# Flare curve of a mirror with a K-correlation roughness spectrum

## What I want

A mirror focuses light of vacuum wavelength $\lambda$ onto an image plane at distance $z$. Its surface height has the two-dimensional power spectral density (PSD)

$$
S(f)=\frac{A}{(1+B^2f^2)^{(C+1)/2}},\qquad A,B>0,\quad C>1 .
$$

I want the mean fraction of the reflected power that roughness sends farther than $R$ from the image point. The target is

$$
F(R)=\frac{16\pi^2}{\lambda^2}\,\frac{2\pi A}{B^2(C-1)}\left[1+\left(\frac{BR}{\lambda z}\right)^2\right]^{(1-C)/2}.
$$

I also want to know what "weak scatter" must mean for this to hold at every $R$.

## Premises and conventions

1. The wave is scalar and monochromatic, with time factor $e^{-i\omega t}$. It meets the mirror at normal incidence, and propagation to the image plane follows the Fresnel integral.
2. The coating is conformal: every interface repeats the height $h(\mathbf x)$ of the substrate. Each point reflects like a laterally uniform stack displaced by $h$.
3. The height $h$ is a stationary, isotropic Gaussian random field of zero mean. Its covariance is $K(\mathbf s)=\langle h(\mathbf x+\mathbf s)h(\mathbf x)\rangle$.
4. Frequencies are in cycles per length, and the PSD covers the whole frequency plane:
$$
S(\mathbf f)=\int K(\mathbf s)e^{-2\pi i\mathbf f\cdot\mathbf s}\,d^2s,\qquad
\sigma^2=K(0)=\int S(\mathbf f)\,d^2f .
$$
5. The pupil is a uniformly lit disc of diameter $D$, and I take $D\to\infty$ within the Fresnel model at fixed $B$, $\lambda$, $z$ and $R$. This removes the diffraction width of the smooth mirror's image.
6. The spectrum has no outer cut-off.

## Step 1: height becomes phase

Let $w$ be the coordinate along the normal, pointing towards the incident side, and let $\kappa=2\pi/\lambda$. An undisplaced stack turns $e^{-i\kappa w}$ into $r_0e^{i\kappa w}$.

Now I displace the stack by $h$. In its own coordinate $w'=w-h$ the incident wave is $e^{-i\kappa h}e^{-i\kappa w'}$. The reflected wave is therefore

$$
r_0e^{-i\kappa h}e^{i\kappa w'}=r_0e^{-2i\kappa h}e^{i\kappa w}.
$$

The height multiplies the reflected field by $e^{-iqh}$, with

$$
q=2\kappa=\frac{4\pi}{\lambda}.
$$

The layer indices and thicknesses sit in $r_0$. This is a common factor, so it cancels from any fraction of the reflected power.

## Step 2: the mean image

The reflected wave converges on the image point, so it carries the phase $-\pi|\mathbf x|^2/(\lambda z)$ across the pupil. This cancels the quadratic phase in $\mathbf x$ of the Fresnel kernel. With pupil amplitude $P(\mathbf x)$, and up to a factor of modulus one,

$$
U(\mathbf X)=\frac{1}{\lambda z}\int P(\mathbf x)e^{-iqh(\mathbf x)}e^{-2\pi i\mathbf x\cdot\mathbf X/(\lambda z)}\,d^2x .
$$

A roughness frequency $\mathbf f$ thus shifts light by $\lambda z\mathbf f$ in the image. I use the scaled position $\mathbf u=\mathbf X/(\lambda z)$, and the radius $R$ corresponds to

$$
f_R=\frac{R}{\lambda z}.
$$

Next I form $|U|^2$ and average it. The difference $h(\mathbf x+\mathbf s)-h(\mathbf x)$ is Gaussian with zero mean and variance $2[\sigma^2-K(\mathbf s)]$. For a Gaussian variable $d$ of zero mean and variance $v$, $\langle e^{-iqd}\rangle=e^{-q^2v/2}$. Hence

$$
M(\mathbf s)=\left\langle e^{-iq[h(\mathbf x+\mathbf s)-h(\mathbf x)]}\right\rangle
=e^{-q^2[\sigma^2-K(\mathbf s)]}.
$$

Let $W=\int|P|^2d^2x$. Parseval's theorem says that $W$ is also the total power in the image plane. The mean power per unit area of $\mathbf u$, divided by $W$, is

$$
p_D(\mathbf u)=\int\gamma_D(\mathbf s)M(\mathbf s)e^{-2\pi i\mathbf s\cdot\mathbf u}\,d^2s,
\qquad
\gamma_D(\mathbf s)=\frac1W\int P(\mathbf x+\mathbf s)P^*(\mathbf x)\,d^2x .
$$

This $p_D$ is non-negative and integrates to one, so I can treat it as a probability density. Its characteristic function is $\gamma_DM$.

## Step 3: the wide pupil

For the uniform disc, $\gamma_D$ is the overlap area of two discs shifted by $\mathbf s$, divided by the disc area. Each chord parallel to $\mathbf s$ loses at most the length $|\mathbf s|$, and the chords fill a width $D$. Therefore

$$
0\le1-\gamma_D(\mathbf s)\le\frac{D|\mathbf s|}{\pi D^2/4}=\frac{4|\mathbf s|}{\pi D}.
$$

At fixed $\mathbf s$ this goes to zero as $D\to\infty$, so $\gamma_DM\to M$. Because $S$ is integrable, $K$ is continuous, and so is $M$. Lévy's continuity theorem then says that the image distributions converge to the distribution with characteristic function $M$.

## Step 4: counting scattering orders

I define the dimensionless scatter strength and the normalised spectrum:

$$
a=q^2\sigma^2=\frac{16\pi^2\sigma^2}{\lambda^2},\qquad
g(\mathbf f)=\frac{S(\mathbf f)}{\sigma^2}.
$$

Since $g\ge0$ and $\int g\,d^2f=1$, $g$ is a probability density. Its characteristic function is $K/\sigma^2$. Expanding the exponential gives

$$
M(\mathbf s)=e^{-a}\sum_{n=0}^{\infty}\frac{a^n}{n!}\left[\frac{K(\mathbf s)}{\sigma^2}\right]^n .
$$

The $n$-th power of a characteristic function belongs to the sum of $n$ independent steps. The limiting image is therefore a random walk in $\mathbf u$: each step has density $g$, and the number of steps $N$ is Poisson distributed with mean $a$.

The term $n=0$ is the specular point at $\mathbf u=0$. All other terms have densities, so the circle $|\mathbf u|=f_R$ carries no power and the power outside it converges too. Let $P_n(f_R)$ be the probability that $n$ steps end beyond $f_R$. For $R>0$ the full scattered fraction is

$$
E(R)=e^{-a}\sum_{n=1}^{\infty}\frac{a^n}{n!}P_n(f_R).
$$

The first-order part, linear in $a$, is

$$
F(R)=aP_1(f_R)=q^2\int_{|\mathbf f|>f_R}S(\mathbf f)\,d^2f .
$$

## Step 5: the spectral integral

In polar coordinates the area element is $f\,df\,d\theta$. The angle gives $2\pi$, because $S$ is isotropic:

$$
\int_{|\mathbf f|>f_R}S\,d^2f=2\pi A\int_{f_R}^{\infty}\frac{f\,df}{(1+B^2f^2)^{(C+1)/2}} .
$$

I substitute $t=1+B^2f^2$, so that $f\,df=dt/(2B^2)$. With $t_R=1+B^2f_R^2$,

$$
\frac{\pi A}{B^2}\int_{t_R}^{\infty}t^{-(C+1)/2}\,dt
=\frac{\pi A}{B^2}\left[\frac{-2}{C-1}\,t^{(1-C)/2}\right]_{t_R}^{\infty}
=\frac{2\pi A}{B^2(C-1)}\,t_R^{(1-C)/2}.
$$

The upper limit vanishes because $C>1$. Setting $f_R=0$ gives the variance,

$$
\sigma^2=\frac{2\pi A}{B^2(C-1)},
$$

and dividing by it gives the single-step probability,

$$
P_1(f)=(1+B^2f^2)^{(1-C)/2}.
$$

With $q^2=16\pi^2/\lambda^2$ and $f_R=R/(\lambda z)$, the first-order fraction becomes

$$
\boxed{F(R)=\frac{16\pi^2}{\lambda^2}\,\frac{2\pi A}{B^2(C-1)}\left[1+\left(\frac{BR}{\lambda z}\right)^2\right]^{(1-C)/2}}
$$

This is the target formula.

## Step 6: how weak is weak?

An error of order $a^2$ could still spoil the result at large $R$, where $F$ itself is small. I therefore want a bound on the ratio $E/F$ that does not depend on $R$.

**Lower bound.** All terms of $E$ are non-negative. Keeping $n=1$ gives $E\ge e^{-a}F$.

**Upper bound.** If $n$ steps end beyond $f_R$, at least one of them is longer than $f_R/n$. The union bound gives $P_n(f_R)\le nP_1(f_R/n)$. Moreover,

$$
1+\frac{B^2f_R^2}{n^2}=\frac{n^2+B^2f_R^2}{n^2}\ge\frac{1+B^2f_R^2}{n^2}.
$$

Raising this to the negative power $(1-C)/2$ reverses the inequality:

$$
P_1(f_R/n)\le n^{C-1}P_1(f_R),\qquad\text{so}\qquad P_n(f_R)\le n^CP_1(f_R).
$$

I insert this into the series for $E$ and find

$$
e^{-a}\le\frac{E(R)}{F(R)}\le V_C(a),\qquad
V_C(a)=e^{-a}\sum_{n=1}^{\infty}\frac{a^{n-1}n^C}{n!}.
$$

The series converges for every $a$, and its first term is 1. Both bounds tend to 1 as $a\to0$, and neither contains $R$. At fixed $C$, weak scatter therefore means $a\ll1$, and the relative error is controlled along the whole curve.

### Check at $C=2$

Here every order can be summed. The covariance is $K=\sigma^2e^{-2\pi s/B}$, since its two-dimensional transform is

$$
2\pi\sigma^2\int_0^\infty s\,e^{-2\pi s/B}J_0(2\pi fs)\,ds=\frac{\sigma^2B^2}{2\pi}(1+B^2f^2)^{-3/2},
$$

which is $S(f)$ with $\sigma^2=2\pi A/B^2$. The $n$-th power of $K/\sigma^2$ replaces $B$ by $B/n$, so

$$
P_n(f)=\left(1+\frac{B^2f^2}{n^2}\right)^{-1/2}.
$$

The upper bound also closes. From $n^2/n!=n/(n-1)!$ I get $\sum_{n\ge1}a^{n-1}n/(n-1)!=(1+a)e^a$, hence $V_2(a)=1+a$. The full fraction at $C=2$ therefore lies between $e^{-a}F$ and $(1+a)F$.

## Two consequences

**Half-flare radius.** Half of the first-order scattered power falls outside the radius where $P_1=1/2$. Solving for $R$,

$$
R_{1/2}=\frac{\lambda z}{B}\sqrt{2^{2/(C-1)}-1}.
$$

**Weight of high frequencies.** Frequencies above some $f_m>f_R$ supply the part $aP_1(f_m)$ of $F(R)$. Their share is

$$
\eta=\frac{P_1(f_m)}{P_1(f_R)}=\left[\frac{1+B^2f_m^2}{1+B^2f_R^2}\right]^{(1-C)/2}.
$$

A sharp cut-off of the PSD at $f_m$, with $A$, $B$ and $C$ unchanged, multiplies $F(R)$ by $1-\eta$.

## Numerical illustration: silicon substrate with a La/B₄C coating

I take a model mirror with a silicon substrate and a conformal La/B₄C coating, used at $\lambda$ = 6.7 nm. The image distance is $z$ = 0.5 m, and I ask for the flare beyond $R$ = 0.5 mm. The roughness parameters are assumed: $A$ = 60000 nm⁴, $B$ = 10 µm and $C$ = 2.5. The result is the model's, in the wide-pupil limit.

The steps are:

- The rms height is $\sigma$ = 0.0501 nm.
- The scatter strength is $a=16\pi^2\sigma^2/\lambda^2$ = 0.00884.
- The frequency belonging to $R$ is $f_R$ = 0.149 µm⁻¹, so $Bf_R$ = 1.49.
- The share of first-order scatter beyond $R$ is $P_1(f_R)$ = 0.415.

The flare fraction is their product:

$$F(R)=aP_1(f_R)$$

which gives $F$ = 0.367 % of the reflected power.

The flare curve is nearly flat close to the image point and falls as a power of $R$ far from it; a larger $C$ lowers the whole curve and steepens its tail. Plotted is the first-order fraction $F(R)$ for $C$ = 2, 2.5 and 3, with $\lambda$ = 6.7 nm, $z$ = 0.5 m, $A$ = 60000 nm⁴ and $B$ = 10 µm held fixed.

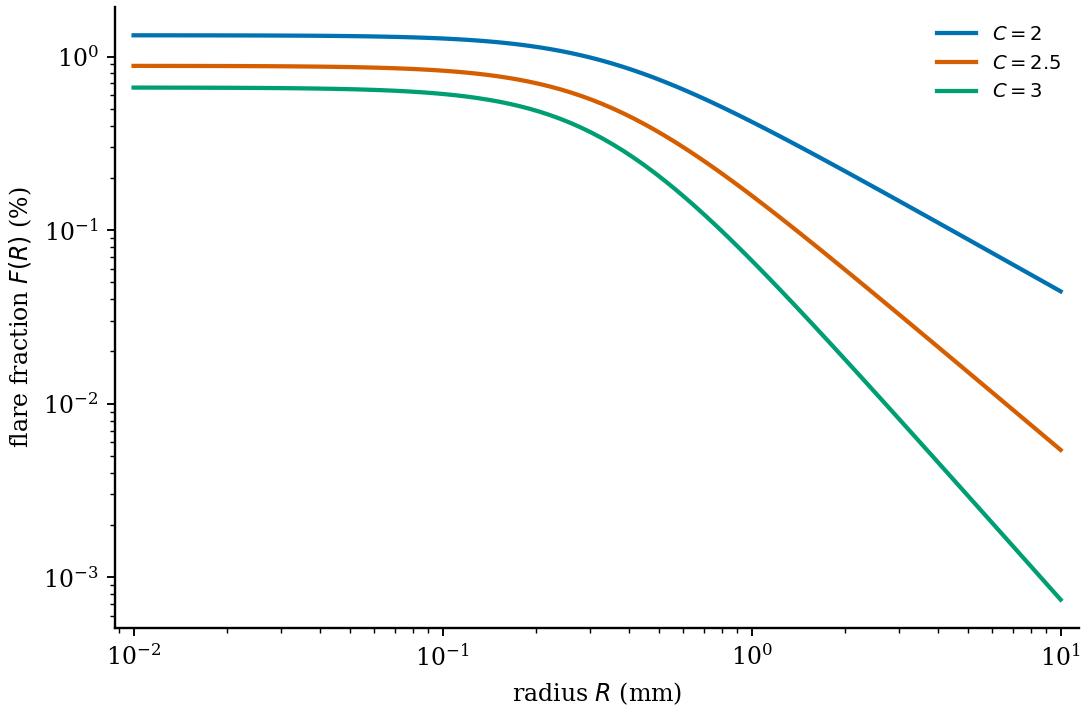

The bounds of Step 6 place the full fraction $E$ between 0.3639 % and 0.3731 %. The half-flare radius is 0.413 mm.

For the high frequencies I set $f_m=1/(10\lambda)$, where the small-angle deflection $\lambda f$ reaches 1/10 rad. Frequencies above this supply 0.13 % of $F(R)$. Cutting the spectrum there would thus lower the computed flare by less than one part in a hundred.